\section*{Ignition thickness of a dust layer on a heated valve}

\paragraph{Question.}
Organoaluminium-derived residue covers a valve body at $T_p=$ 450 K. Its free face is held at $T_0=$ 300 K. Does the thickness at which it ignites rise or fall, and by how much, under each change taken separately?
\begin{enumerate}
\item[(a)] The valve runs 20 K hotter.
\item[(b)] Warmer purge gas raises the free face by 30 K.
\item[(c)] A leak quadruples the oxidant concentration.
\item[(d)] The thermal conductivity doubles.
\item[(e)] Compaction doubles the bulk density and, by assumption, the conductivity.
\item[(f)] The activation energy rises by the factor $5/4$ at fixed heating rate at $T_p$.
\end{enumerate}
Which changes bring the threshold below 3 mm?

\paragraph{Model.}
Take a plane slab $0\le x\le L$ with fixed face temperatures, the hot face at $x=0$, and constant conductivity $k$. Assume a heat release per volume $Q=A\rho c\,e^{-E/RT}$, with constant $A$, bulk density $\rho$, activation energy $E$ and gas constant $R$. The oxidant concentration $c$ is uniform, and reactants are not depleted. Inside the layer the exponent is linearised about $T_p$ (Frank-Kamenetskii form):
\begin{equation}
k\frac{d^2T}{dx^2}+Q_p\,e^{(T-T_p)/\Theta}=0,\qquad
Q_p=A\rho c\,e^{-E/RT_p},\qquad \Theta=\frac{RT_p^2}{E}.
\end{equation}
Ignition means that no steady solution exists. Assumed values: $k=$ 0.05 W/(m K), $E=$ 140 kJ/mol, $Q_p=$ 2 W/cm$^3$. All numerical results belong to this model.

\paragraph{Threshold.}
Put $\xi=x/L$, $\theta=(T-T_p)/\Theta$ and $\Delta T=T_p-T_0>0$. Then
\begin{equation}
\theta''+\delta e^{\theta}=0,\qquad \theta(0)=0,\qquad \theta(1)=-H,
\end{equation}
\begin{equation}
H=\frac{E\,\Delta T}{RT_p^2},\qquad
\delta=\frac{Q_pL^2}{k\Theta}=\frac{L^2}{2\ell^2},\qquad
\ell=\sqrt{\frac{k\Theta}{2Q_p}}.
\end{equation}
The Frank-Kamenetskii number $\delta$ is based on the full thickness. The solutions with $\theta(0)=0$ are
\begin{equation}
\theta=2\ln\frac{\cosh s}{\cosh(b\xi-s)},\qquad \delta=\frac{2b^2}{\cosh^2 s},
\end{equation}
with $b>0$ and $s$ real. The cold face requires $b=s+\operatorname{arcosh}(e^{H/2}\cosh s)$, so
\begin{equation}\label{eq:g}
\frac{L}{\ell}=g(s)=\frac{2\left[s+\operatorname{arcosh}(e^{H/2}\cosh s)\right]}{\cosh s}.
\end{equation}
Since $g$ is positive and vanishes for $s\to\pm\infty$, it has a maximum $g_c$. No steady state exists above $L_c=\ell g_c$.

For large $H$, use $\operatorname{arcosh}y=\ln 2y+O(y^{-2})$ and expand about $s=0$:
\begin{equation}
g\simeq\frac{H+2\ln(1+e^{2s})}{\cosh s}
=H+\ln4+2s-\tfrac12(H+\ln4-2)s^2+\dots
\end{equation}
The maximum lies at $s\simeq2/H$, with $g_c=H+\ln4+2/H+O(H^{-2})$. To leading order,
\begin{equation}\label{eq:L}
L_c\simeq L_\infty=\ell H=(T_p-T_0)\sqrt{\frac{kE}{2Q_pRT_p^2}},\qquad
\delta_c\simeq\frac{H^2}{2}.
\end{equation}

\paragraph{Reasoning.}
At threshold the ratio of hot-face to cold-face heat flux is $\tanh s/\tanh(b-s)\simeq2/H$. To leading order the reaction heat therefore leaves through the cold face. Multiply the heat equation by $dT/dx$ and integrate, with zero gradient at the hot face and $e^{-H}\ll1$. The outgoing flux $q$ obeys
\begin{equation}
q^2=2k\int_{T_0}^{T_p}Q\,dT\simeq2kQ_p\Theta,\qquad
L_\infty=\frac{k\,\Delta T}{q}.
\end{equation}
The layer ignites when conduction, $k\Delta T/L$, can no longer carry $q$.

\begin{enumerate}
\item[(a)] A hotter valve increases both $\Delta T$ and $q$. Including the Arrhenius dependence of $Q_p$,
\begin{equation}
\frac{\partial\ln L_\infty}{\partial T_p}
=\frac1{\Delta T}-\frac1{T_p}-\frac{E}{2RT_p^2}
=\frac{1}{\Delta T}\left(\frac{T_0}{T_p}-\frac H2\right).
\end{equation}
This is negative for $H>2$. Here $H=$ 12.5, and the threshold falls by 3.7\% per kelvin. Holding this logarithmic slope constant predicts a factor 0.48.
\item[(b)] The flux $q$ is unchanged and $\Delta T$ shrinks. The threshold falls in proportion, by the factor 0.80.
\item[(c)] Fourfold $Q_p$ doubles $q$. The threshold halves.
\item[(d)] Conduction scales as $k$, but $q$ scales as $\sqrt k$. The threshold rises by $\sqrt2$.
\item[(e)] Both $k$ and $Q_p$ double, so $k/Q_p$ and the threshold stay fixed. The critical mass per area, $\rho L_c$, doubles.
\item[(f)] At fixed $Q_p$, a larger $E$ narrows the temperature interval $\Theta$ that supplies the heat. Thus $q$ drops and the threshold rises by $\sqrt{5/4}$.
\end{enumerate}

\paragraph{Calculation.}
For the reference state, marked by the superscript 0, Eq.~\eqref{eq:L} gives $L_\infty^0=$ 4.84 mm. Maximising Eq.~\eqref{eq:g} numerically gives $L_c^0=$ 5.44 mm, which is 12\% larger. In (a), $Q_p$ grows by the factor 4.91. Repeating both calculations for each change:

\begin{center}
\begin{tabular}{lcccc}
\hline
Change & $H$ & $L_\infty/L_\infty^0$ & $L_c/L_c^0$ & $L_c$ (mm)\\
\hline
(a) hotter valve & 13.0 & 0.489 & 0.487 & 2.65\\
(b) warmer free face & 9.98 & 0.800 & 0.825 & 4.49\\
(c) more oxidant & 12.5 & 0.500 & 0.500 & 2.72\\
(d) higher conductivity & 12.5 & 1.414 & 1.414 & 7.69\\
(e) compaction & 12.5 & 1.000 & 1.000 & 5.44\\
(f) higher $E$ & 15.6 & 1.118 & 1.091 & 5.93\\
\hline
\end{tabular}
\end{center}

In (c), (d) and (e), $H$ is unchanged, so both thicknesses scale with $\ell$ and the two ratios coincide. In (b) and (f), the constant $\ln4$ in $g_c$ weakens the response. Every predicted sign holds for the cases in the table, and the largest relative difference between the two ratios in any row is 3.1\%.

Changes (a) and (c) each roughly halve the threshold and bring it below 3 mm. A model layer of that thickness has a steady state in the reference case and in the other four cases, but ignites with the hotter valve or with the leak.

The plot below shows the threshold against the change of valve temperature from 450 K, with $Q_p$ following the Arrhenius law and with $T_0=$ 300 K, $k$ and $E$ held fixed. The threshold $L_c$ falls almost exponentially and passes 3 mm before the valve is 20 K hotter, while the leading-order $L_\infty$ runs slightly below it with nearly the same slope. The leak halves $L_c$ at every temperature, which puts it below 3 mm already at 450 K.

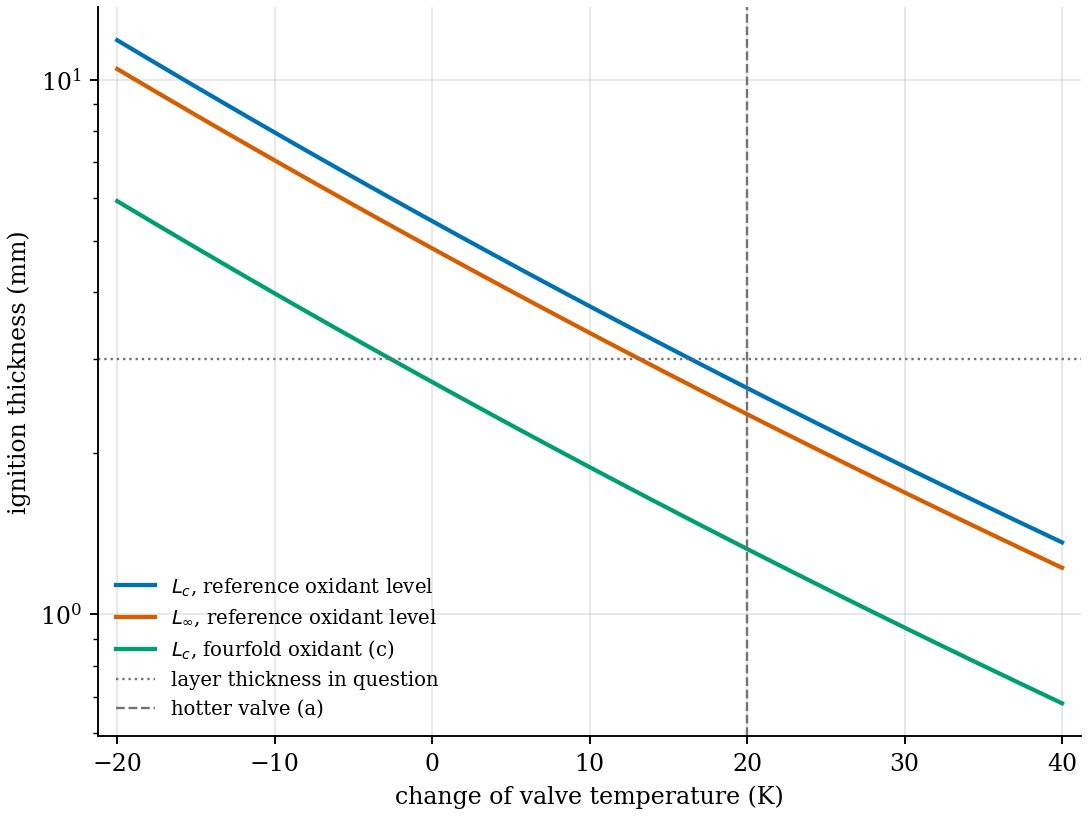

